Mean density of valley Landau-Zener errors in a disordered shuttle channel

MODEL AND RESULT

An electron is carried along a model Si/SiGe conveyor at constant speed v, so its position is x = vt. Two valley states are kept, and disorder enters through a complex intervalley coupling D(x):

H = ½ [[0, D], [D*, 0]].

The eigenvalues are ±|D|/2, so the valley splitting is |D|. The coupling is a stationary, circular complex Gaussian process with zero mean:

⟨D*(x) D(x′)⟩ = S² exp[−(x−x′)²/(2L²)],  ⟨D(x) D(x′)⟩ = 0.

With this convention S² is the mean of |D|², and the real and imaginary parts each have variance S²/2.

A near miss is a place where D(x) passes close to zero. There the electron can jump from one instantaneous valley eigenstate to the other with probability P. The error density n is the mean, per unit length, of the sum of P over all near misses. For

ε = ħv/(LS) ≪ 1

the leading-order result is

n = Γ(7/4) √(2ħv/S) / (π L^(3/2)).

Equivalently, nL = Γ(7/4) √(2ε)/π.

ROUTE 1: COUNT NEAR MISSES ON THE REAL PATH

Step 1. One near miss.
As x advances, D(x) draws a curve in the complex plane. Close to the origin, replace this curve by a straight line:

D(x) ≈ e^(iθ) [g(x−x₀) + ib].

Here g = |D′| is the slope, θ is the direction of travel, and b is the signed closest distance to the origin. The minimum splitting is |b|. A constant rotation of the valley basis removes θ and, with time counted from the closest approach, gives

H = ½ (gvt τz + b τx),

where τx and τz are Pauli matrices. The two diabatic levels separate at the rate gv and are coupled by b/2. The Landau-Zener formula, for a linear sweep from far before to far after the crossing, gives the probability of staying on a diabatic level. That is a jump between instantaneous eigenstates:

P = exp[−2π(b/2)²/(ħgv)] = exp[−πb²/(2ħvg)].

The factor in the exponent can be checked at small b. First-order perturbation theory gives the probability of leaving the diabatic level as

(b/2ħ)² |∫ exp[igvt²/(2ħ)] dt|² = (b²/4ħ²)(2πħ/(gv)) = πb²/(2ħvg),

which equals 1 − P to order b².

Step 2. How often a near miss occurs.
At a given x, write D = e^(iθ)(s + ib), with θ the direction of D′. The closest approach falls within the next interval dx if s lies between −g dx and 0. The point D must therefore lie in a cell of area g dx db.

The probability density of D in the complex plane is exp(−|D|²/S²)/(πS²), which tends to 1/(πS²) near the origin. The correlation function has zero first derivative at zero separation, so D and D′ at the same x are uncorrelated. Being jointly Gaussian and circular, they are independent. Near misses with given b and g thus have the density per unit length

[g/(πS²)] p(g) dg db.

Step 3. The slope distribution.
The second derivative of the correlation function gives ⟨|D′|²⟩ = S²/L². Since D′ is circular Gaussian,

p(g) = (2gL²/S²) exp(−g²L²/S²).

Step 4. The average.
The integral over b, with both signs included, is

∫ exp[−πb²/(2ħvg)] db = √(2ħvg).

Hence

n = [√(2ħv)/(πS²)] ⟨g^(3/2)⟩.

With u = g²L²/S², the remaining mean is

⟨g^(3/2)⟩ = (S/L)^(3/2) ∫₀^∞ u^(3/4) e^(−u) du = Γ(7/4) (S/L)^(3/2).

Substitution gives n = Γ(7/4) √(2ħv/S)/(πL^(3/2)).

ROUTE 2: COUNT ZEROS IN THE COMPLEX PLANE

Step 1. Continue the coupling to complex position.
Let a₀, a₁, a₂, … be independent circular complex Gaussian numbers with zero mean and ⟨|aₖ|²⟩ = 1. Define

D(z) = S exp[−z²/(2L²)] Σₖ aₖ (z/L)^k/√(k!),  k = 0, 1, 2, …

On the real axis its correlation is

S² exp[−(x²+x′²)/(2L²)] Σₖ (xx′/L²)^k/k! = S² exp[−(x−x′)²/(2L²)].

A zero-mean circular Gaussian process is fixed by this correlation, so the series represents the disorder of the model. It also defines D at complex z = x + iy.

Step 2. Density of complex zeros.
A zero at z₀ requires

a₀ = −Σₖ aₖ (z₀/L)^k/√(k!),  k = 1, 2, …

Hold a₁, a₂, … fixed and move z₀ near the origin. An area d²z₀ then corresponds to an area |a₁|² d²z₀/L² in the a₀ plane, where the probability density at a₀ = 0 is 1/π. Set w = |a₁|², whose density is e^(−w). The mean number of zeros per unit area of the z plane, with w in dw, is

w e^(−w) dw/(πL²).

Summed over w, this is 1/(πL²). The statistics do not change under a real shift of x, so the same density holds all along the real axis. By continuity it also holds to leading order in the strip |y| ≪ L. The slope at such a zero is g = |D′(z₀)| = S√w/L.

Step 3. Jump probability from one zero.
Near z₀ = x₀ + iy₀, D is proportional to z − z₀. The continuation of D* is proportional to z − z₀*. Their product gives the continued splitting

E(z) = g √[(z−x₀)² + y₀²].

It vanishes at x₀ ± i|y₀|, so each zero of D stands for one near miss, whatever the sign of y₀. The Hamiltonian contains two Pauli matrices, and a constant rotation makes it real and symmetric. The Dykhne-Davis-Pechukas formula for slow analytic driving then has unit prefactor:

P = exp[−(2/ħv) Im ∫ E dz],

with the integral taken from x₀ to x₀ + i|y₀|. Setting z = x₀ + iq,

Im ∫ E dz = g ∫₀^|y₀| √(y₀²−q²) dq = πgy₀²/4,

so that

P = exp[−πgy₀²/(2ħv)].

Step 4. The average.
Integration across the real axis gives

∫ exp[−πgy²/(2ħv)] dy = √(2ħv/g) = √(2ħvL/S) w^(−1/4).

Therefore

n = [1/(πL²)] √(2ħvL/S) ∫₀^∞ w^(3/4) e^(−w) dw
  = Γ(7/4) √(2ħv/S)/(πL^(3/2)).

WHAT EACH ROUTE ASSUMES

Both routes assume two valley states, constant speed, and the stationary circular Gaussian disorder stated above. Both add the probabilities of separate near misses, so n contains no interference between successive passes.

Route 1 assumes that:
• The path of D is straight during a pass. For g of order S/L, the pass has length of order L√ε and b is of order S√ε. The bend of the path over that length is of order Sε, smaller than b by a factor of order √ε.
• The probability density of D can be taken at D = 0, because the contributing b are small compared with S.
• The Landau-Zener sweep can be extended to infinite times.

Route 2 assumes that:
• D can be continued analytically, which the Gaussian correlation permits.
• The zeros that contribute are isolated and close to the real axis. For g of order S/L, their distance from it is of order L√ε.
• The unit prefactor holds even when the exponent is of order one. For the linear form of D, this is secured by the Landau-Zener formula: setting |b| = g|y₀| turns one expression for P into the other.

NUMBERS FOR A MODEL CONVEYOR

Take an assumed coupling scale S = 0.1 meV, an assumed correlation length L = 20 nm and a speed v = 1 m/s. Then:

• Slowness parameter: ε = 3.29 × 10⁻⁴
• Error density: n = 0.375 per µm
• Mean distance per error: 1/n = 2.66 µm
• Expected errors over 10 µm: 3.75

The last entry exceeds one, so it is an expected count and cannot be read as the probability of finishing in the upper valley state.

Because n ∝ √v, halving the error density by speed alone requires a quarter of the speed. For a target count N over a length ℓ, solving the result for speed gives

v = π² N² L³ S / [2ħ ℓ² Γ(7/4)²].

For N = 0.01 over the same 10 µm, the model requires v = 7.10 µm/s and a transit time of 1.41 s.

At fixed speed, n ∝ S^(−1/2) L^(−3/2). Doubling S divides the error density by √2, while doubling L divides it by 2√2.

The expected count falls only slowly as the conveyor is slowed, so all three curves meet the horizontal target line N = 0.01 far below 1 m/s, and the shorter the correlation length, the lower the speed required. The curves show N = nℓ against v for three values of L, with S = 0.1 meV and ℓ = 10 µm held fixed.

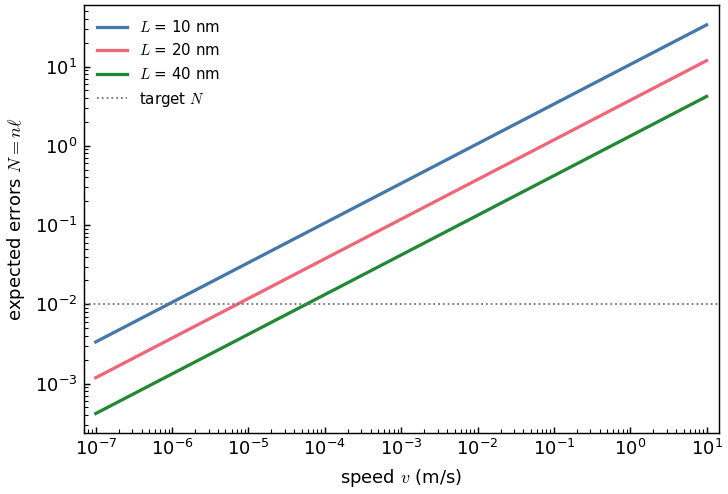

